# What a variational bound can tell you about its own trial function

An electron and a hole confined between hard walls a distance $L$ apart bind into an exciton. Take masses of 0.196 and 0.873 free-electron masses and a dielectric constant of 9.4. In the bulk, this pair would be bound by $Ry^* = 24.6$ meV, with a radius $a^* = 31$ Å. For the well, we try a wave function with a single adjustable length $\lambda$:

$$\psi \propto \cos\frac{\pi z_e}{L}\,\cos\frac{\pi z_h}{L}\;e^{-\rho/\lambda}$$

Here $z_e$ and $z_h$ are the positions across the well, and $\rho$ is the separation in the plane. The map shows the energy $E$ of this function, counted from the subband edge, where the unbound pair begins.

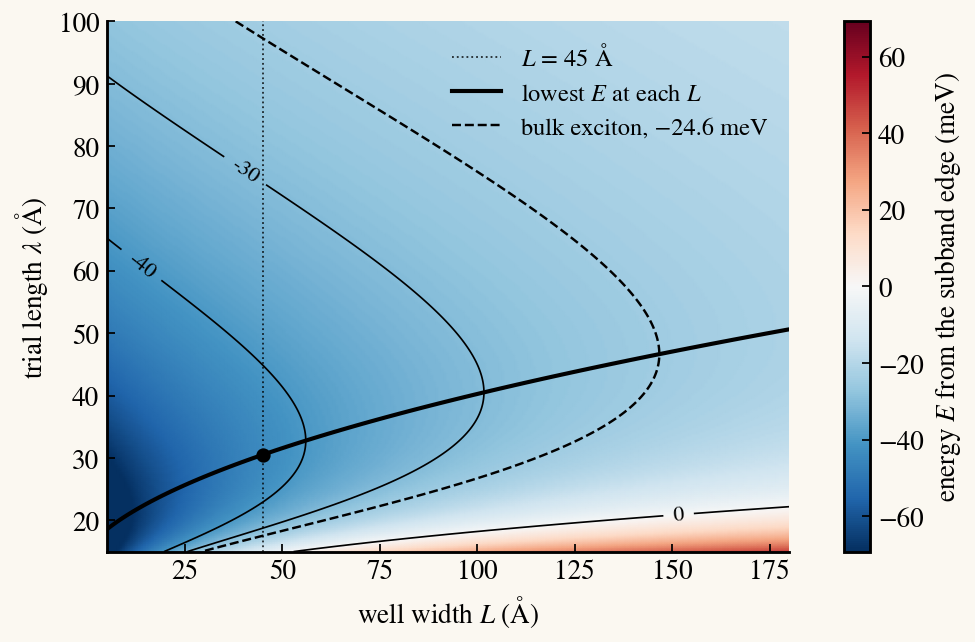

**One well, one minimum.** Follow the dotted line upward. Near the bottom, the pair is squeezed into a small area and its kinetic energy, which grows as $1/\lambda^2$, is costly. Near the top, the pair is spread out and loses attraction. The dot marks the best compromise, at $-44$ meV. Now see where the dotted line enters and leaves the region enclosed by the $-40$ contour: at $\lambda \approx 23$ Å and $\lambda \approx 45$ Å. The length can nearly double while the energy stays within 4 meV of its minimum. Around a minimum, an error in the wave function enters the energy only at second order, so a good energy is weak evidence for a good wave function.

**All wells at once.** The thick curve joins the minima for all widths, and it meets each contour that it crosses exactly at the contour's rightmost point. Along a contour,

$$\frac{\partial E}{\partial L}\,dL + \frac{\partial E}{\partial \lambda}\,d\lambda = 0 .$$

On the thick curve the second derivative in this sum, $\partial E/\partial\lambda$, vanishes, so $dL = 0$ and the contour runs vertically. Each tip therefore marks the widest well in which this trial function can still reach that energy. For a binding of 40 meV the limit is about 56 Å; for 30 meV it is about 102 Å.

**A level that must not be lost.** The dashed contour is drawn at the bulk binding energy. Find its tip and read off the width below it. Divided by $a^*$, that width lies between four and five bulk radii. In any wider well, no choice of $\lambda$ binds the pair as strongly as the bulk does.

Could the true exciton behave this way? Another trial function settles the matter. Keep the two cosines, but replace the last factor by $e^{-r/a^*}$, where $r$ is the full three-dimensional separation. Its energy from the subband edge is

$$E = Ry^* - 2\,Ry^*\,a^*\left\langle \frac{1}{r}\right\rangle .$$

In the bulk $\langle 1/r\rangle = 1/a^*$, which gives $-Ry^*$. In the well, the cosines favour small separations across the layer, so $\langle 1/r\rangle$ is larger and $E$ lies below $-Ry^*$. Since a variational energy is never below the exact one, the exact binding between hard walls exceeds $Ry^*$ at every finite width. To the right of the dashed tip, the shortfall belongs to the function we chose.

**What the function lacks.** The thick curve also points to the cause. In a very wide well the exciton should recover its bulk shape, with a decay length $a^*$ in every direction. Instead, the optimal $\lambda$ passes 31 Å close to the dotted line and is still climbing at the right edge. The two cosines place the electron and hole independently across the well, so widening it pulls them apart along $z$ even when they are close in the plane. The attraction softens, and the only adjustable length responds by growing. No value of $\lambda$ can supply the missing correlation along $z$.

The comparison works in one direction only. Falling short of a known lower limit on the binding proves a trial function inadequate; exceeding that limit, as this one does to the left of the dashed tip, leaves open how much binding is still missing.

A run of the calculation behind this needed 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
